Dear colleague,

In the model below, equal potential steps minimise the largest hot-electron rate if every gap has the same mean free path. Here is what changes when the gaps differ.

**Where the assumption enters**

Let $n$ gaps of length $d$ share a total potential $D$ in positive steps $V_j$. The field in each gap is uniform, electrons enter each gap cold, and all gaps have the same attempt rate. To gain the barrier energy $\Phi$, an electron must travel $\Phi d/(qV_j)$ without a collision. This path fits in the gap if $V_j\ge\Phi/q$, and I consider only steps that satisfy this condition. With mean free path $\lambda$, the rate in units of the attempt rate is

$$r_j=e^{-a/V_j},\qquad a=\frac{\Phi d}{q\lambda}.$$

Some step is at least $D/n$, so the largest rate is at least $e^{-na/D}$, which equal steps attain. For the sum,

$$\frac{d^2r}{dV^2}=\frac{a(a-2V)}{V^4}\,e^{-a/V},$$

so $r$ is convex for $V<a/2$, and Jensen's inequality again selects equal steps, provided every step is kept between $\Phi/q$ and $a/2$. Both arguments need one common $a$, hence one common $\lambda$.

**Dropping it**

Let $a_j=a(1+\varepsilon_j)$ with $\sum_j\varepsilon_j=0$, so a positive $\varepsilon_j$ means a shorter mean free path. Write $V_j=(D/n)(1+\delta_j)$ with $\sum_j\delta_j=0$, and $x=na/D$.

*Largest rate.* If $m$ is the smallest $a_j/V_j$, then $V_j\le a_j/m$. Summing over the gaps gives $m\le x$, with equality at $\delta_j=\varepsilon_j$.

*Summed rate.* Take $x>2$ and expand to second order in the small quantities $\varepsilon_j$ and $\delta_j$. The linear terms cancel in the sum, and the change relative to equal steps is

$$\Delta S=e^{-x}\sum_j\left[-x(x-1)\,\varepsilon_j\delta_j+\tfrac12x(x-2)\,\delta_j^2\right].$$

Its minimum gives the first correction to the steps:

$$\boxed{\delta_j=\frac{x-1}{x-2}\,\varepsilon_j}$$

To leading order, the summed rate then falls by the fraction

$$\frac{x(x-1)^2}{2(x-2)}\,\langle\varepsilon^2\rangle .$$

The two criteria now call for different steps. Since $x\propto1/\lambda$ and $(x-1)/(x-2)=1+1/(x-2)$, a longer mean free path enlarges the shift at fixed $\varepsilon_j$.

**Size in the cold string**

Take a model string with 4 gaps and $D=$ 16 V. I assume $\Phi=$ 3 eV, $d=$ 40 nm and a cold mean free path of 10 nm, defined by the mean $a$. I also assume $\varepsilon_j=+$0.05 in half the gaps and $-$0.05 in the others. Then $a=$ 12 V, $x=$ 3, and the equal step is 4 V.

| Criterion | Step shift (± V) | Reduction of that rate (%) |
|---|---|---|
| Largest rate | 0.200 | 13.9 |
| Summed rate, first correction | 0.400 | 1.50 |
| Summed rate, full minimisation | 0.397 | 1.48 |

The plus sign belongs to the gaps with the shorter mean free path. All these steps stay above $\Phi/q$ and below $a_j/2$.

With an assumed warm mean free path of 6 nm and the same $\varepsilon_j$, the first correction for the summed rate is 0.267 V. In this model, cooling therefore multiplies the required shift by 1.50.

The boxed first correction to the steps is plotted here in volts against the mean free path $\lambda$, with the full minimisation and the largest-rate shift for comparison; fixed are $n=$ 4, $D=$ 16 V, $\Phi=$ 3 eV, $d=$ 40 nm and $|\varepsilon_j|=$ 0.05. Both summed-rate shifts grow with $\lambda$, while the largest-rate shift stays constant. The first correction follows the full minimisation closely at short $\lambda$ and lies visibly above it only towards the longest $\lambda$ shown.

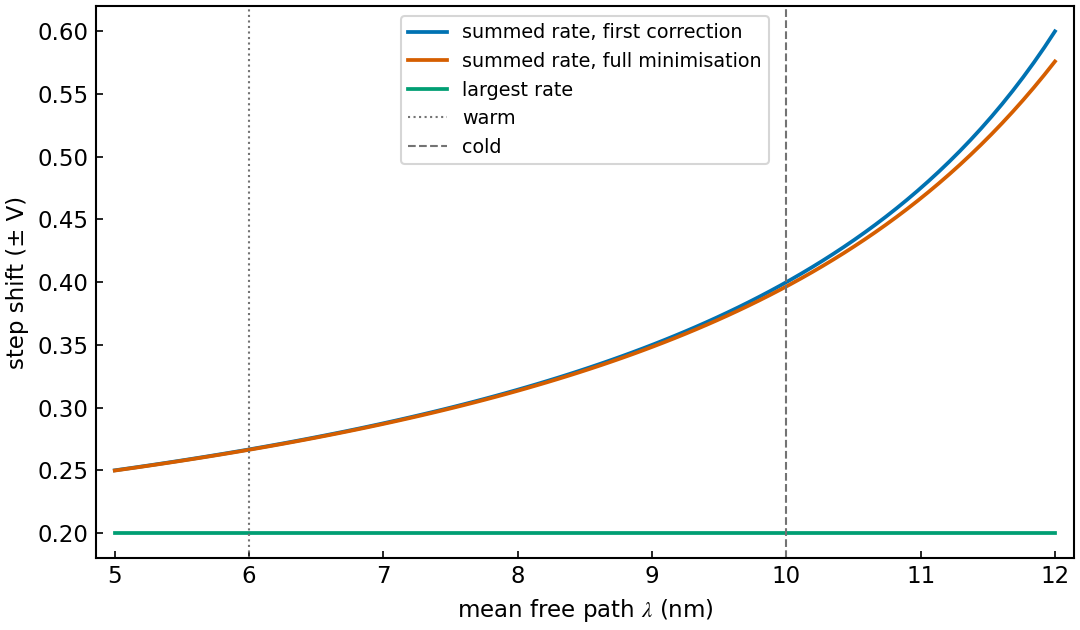

With best regards,

Your theorist colleague